Flow factor of a lognormal gap: isotropic pores and directional conditioner marks

Premises and conventions

Slurry of constant viscosity μ fills the gap h(x, y) between a flat wafer and a porous polyurethane pad. The pores are open at the surface as shallow dimples, h varies smoothly with small slope, the pad is rigid and its pore walls are impermeable. Both surfaces are at rest, the slurry is Newtonian and incompressible, and inertia is left out. The local Reynolds equation is then

q = −k ∇p, ∇·q = 0, k = h³/(12μ),

where q is the volume flux per unit width and p the pressure.

Angle brackets are averages over a large area. The logarithm of the gap is a stationary, ergodic Gaussian random field with mean m = ⟨ln h⟩ and variance v. All joint distributions of ln h are thus Gaussian, not just the distribution at one point. The effective conductance tensor K is defined by ⟨q⟩ = −K⟨∇p⟩. It is assumed to exist and to be fixed by the statistics of k. Because k is a scalar, K is symmetric (reciprocity) and positive definite.

The pressure-flow factor compares K with the conductance of a uniform gap equal to the mean gap:

φₓ = 12μ Kₓ/⟨h⟩³, φ_y = 12μ K_y/⟨h⟩³.

For a Gaussian variable s of zero mean and variance w, ⟨exp(cs)⟩ = exp(c²w/2). Hence ⟨h⟩ = exp(m + v/2) and ⟨h⟩³ = exp(3m + 3v/2).

The pad carries pores and straight conditioner marks parallel to x:

ln h = m + a(x, y) + b(y).

The pore part a is statistically isotropic with variance v_a. The mark part b has variance v_b. Both are Gaussian with zero mean and independent of each other, so v = v_a + v_b. The model uses the assumed values v_a = 0.05 and v_b = 0.06, which give v = 0.110.

An attempt that is wrong

The following argument reaches a wrong answer. Its steps are numbered so that the fault can be located.

(1) The logarithm of k is Gaussian, and the geometric mean of k is k_G = exp(3m)/(12μ).

(2) A quarter turn of the flux and gradient fields turns a medium of conductance k into one of conductance 1/k, and the determinant of K into its reciprocal.

(3) The field k_G²/k has the same statistics as k, so det K = k_G².

(4) The effective conductance is a single number K₀, so K = K₀ I with I the unit tensor, and K₀ = k_G.

(5) Division by ⟨h⟩³/(12μ) gives φₓ = φ_y = exp(−3v/2) = 0.848.

Wrong answer: the pad with conditioner marks has the flow factor 0.848 in every direction.

The symptom

Remove the pores, so that v_a = 0 and v = v_b. The gap now depends on y alone. Apply a uniform pressure gradient along the marks, p = −Gx. The flux is k(y)G in the x direction, and its divergence vanishes because k does not depend on x. This pressure therefore solves the Reynolds equation, and averaging the flux gives Kₓ = ⟨k⟩. Consequently

φₓ = ⟨h³⟩/⟨h⟩³ = exp(3m + 9v/2)/exp(3m + 3v/2) = exp(3v).

This exceeds 1 for every v > 0. The attempt gives exp(−3v/2), which is below 1. For v = 0.06 the two values are 1.20 and 0.914. The attempt predicts that marks obstruct flow along their own direction, whereas the direct solution shows that they assist it.

The faulty line

Line (4) is at fault. A symmetric tensor in the plane that is unchanged by a quarter turn is a multiple of I. Statistical isotropy supplies that invariance, and the marks remove it: a quarter turn changes marks along x into marks along y. Lines (1) to (3) use no isotropy and survive. They fix the product of the two principal conductances, not each one separately.

The mended derivation

Step 1: duality. Let R be the rotation by a quarter turn, R(u₁, u₂) = (−u₂, u₁). Write g = ∇p, and define

g′ = Rq, q′ = Rg.

The curl of g′ is ∂ₓqₓ + ∂_y q_y = 0, so g′ is a gradient field. The divergence of q′ is −∂ₓg_y + ∂_y gₓ = 0, so q′ is a conserved flux. Applying R to q = −kg gives g′ = −k q′, or

q′ = −(1/k) g′.

The primed fields therefore solve the flow problem with conductance 1/k. Let K′ be its effective tensor. Averaging gives R⟨g⟩ = −K′R⟨q⟩ = K′RK⟨g⟩ for every mean gradient, so

K′ = R K⁻¹ R⁻¹, det K′ = 1/det K.

Multiplying a conductance by a constant multiplies its effective tensor by the same constant. The medium k_G²/k thus has an effective tensor of determinant k_G⁴/det K. Now k = k_G exp(s) with s = 3(ln h − m), and k_G²/k = k_G exp(−s). The Gaussian fields s and −s have the same statistics, so the two media have the same effective tensor. Equating determinants and taking the positive root gives

det K = k_G².

Step 2: isotropic pores. With v_b = 0 the statistics are isotropic and K = K₀ I. The determinant is K₀², hence

K₀ = k_G = exp(3⟨ln h⟩)/(12μ), φ = exp(3m)/exp(3m + 3v/2) = exp(−3v/2).

This is the flow factor of the isotropic lognormal gap under the stated premises. It does not depend on the correlation length or on the shape of the isotropic correlation function.

Step 3: pores within marks. Take the limit in which the pores are much finer than the width of a mark. Over an area large compared with a pore and small compared with a mark, b is constant and the pores are isotropic. Step 2 then applies with m replaced by m + b, and the local effective conductance is

k_loc(y) = k_G exp(3b(y)).

For a mean gradient along x, all strips share the same gradient and their fluxes average:

Kₓ = ⟨k_loc⟩ = k_G exp(9v_b/2).

For a mean gradient along y, conservation makes the flux q_y the same in all strips, and the gradients −q_y/k_loc average:

K_y = 1/⟨1/k_loc⟩ = k_G exp(−9v_b/2).

Division by ⟨h⟩³/(12μ) yields the mended result:

φₓ = exp(−3v/2 + 9v_b/2),
φ_y = exp(−3v/2 − 9v_b/2).

Step 4: checks. The product KₓK_y equals k_G², as duality demands. For v_b = 0 both factors return to exp(−3v/2). For v_a = 0 the first becomes exp(3v), the value found from the direct solution.

A periodic test of the determinant rule

The rule det K = k_G² can be tested without random fields. In scaled coordinates X and Y, take the periodic conductance

k/k_G = exp(α cos X + β cos Y),

with assumed amplitudes α = 0.8 and β = 0.2. A shift by half a period in both directions turns k/k_G into its reciprocal, and reflection symmetry makes K diagonal. Duality therefore requires K_X K_Y = k_G².

The conductance K_X is the minimum of ⟨k|e_X + ∇χ|²⟩ over periodic functions χ, where e_X is the unit vector along X. Insert χ = Σ c_mn f_mn with f_mn = sin(mX) cos(nY), m = 1 to 3 and n = 0 to 3. Let B be the vector with entries ⟨k ∂f_mn/∂X⟩ and M the matrix with entries ⟨k ∇f_mn·∇f_m′n′⟩. Minimising ⟨k⟩ + 2c·B + c·Mc gives c = −M⁻¹B and the value

K_X ≈ ⟨k⟩ − B·M⁻¹B.

Exchanging α and β gives K_Y. The results are K_X/k_G = 0.8659 and K_Y/k_G = 1.155, with the product 1.000. The two conductances differ although their product obeys the rule, so line (4) fails here as well.

Size of the error on the porous pad

For the assumed variances the mended factors are φₓ = 1.11 along the marks and φ_y = 0.647 across them. The attempt gives 0.848 for both. The ratio of the wrong to the correct factor is exp(−9v_b/2) along the marks and exp(9v_b/2) across them. The pore variance cancels from this ratio, so the error is set by the marks alone.

The flow factor φ is plotted against the mark variance v_b, with the pore variance held at v_a = 0.05; the vertical line marks the assumed v_b = 0.06. Without marks all three curves start at 0.928. As v_b grows, φₓ rises while φ_y falls, and the value of the attempt lies between them.

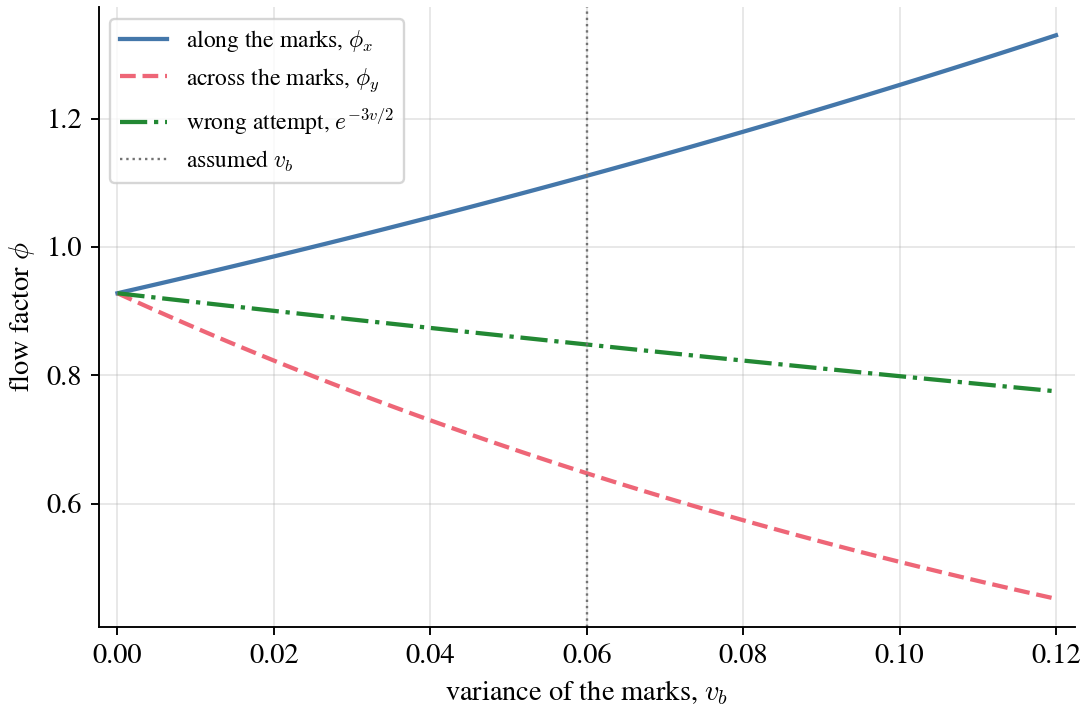

To express the error as a flux, assume a mean gap of 0.02 mm, a viscosity of 0.001 Pa s and a pressure gradient of magnitude 100000 Pa/m. The flux per unit width is φ⟨h⟩³G/(12μ).

Along the marks
Wrong flux: 0.0565 mm²/s
Correct flux: 0.0740 mm²/s
The attempt is too low by 23.7 %.

Across the marks
Wrong flux: 0.0565 mm²/s
Correct flux: 0.0432 mm²/s
The attempt is too high by 31.0 %.

The attempt also misses a change of direction. Let the mean pressure fall along the bisector of the x and y axes. The flux components are then in the ratio K_y/Kₓ = exp(−9v_b), and the mean flux makes the angle arctan[exp(−9v_b)] with the marks. It is turned towards the marks by 14.8 degrees from the direction of falling pressure. A scalar conductance gives no such turn.

What the isotropic formula still determines

Multiplying the mended factors gives φₓφ_y = exp(−3v). The attempt's value exp(−3v/2) is therefore the geometric mean of the two principal factors. Dividing them gives φₓ/φ_y = exp(9v_b). The two factors together determine both variances of the model:

v = −(1/3) ln(φₓφ_y), v_b = (1/9) ln(φₓ/φ_y).

The product relation follows from det K = k_G² and the mean gap alone. It holds for any stationary Gaussian ln h that meets the opening premises, with x and y taken along the principal axes of K. The relation for v_b also requires straight marks, independent isotropic pores and the separation of their scales.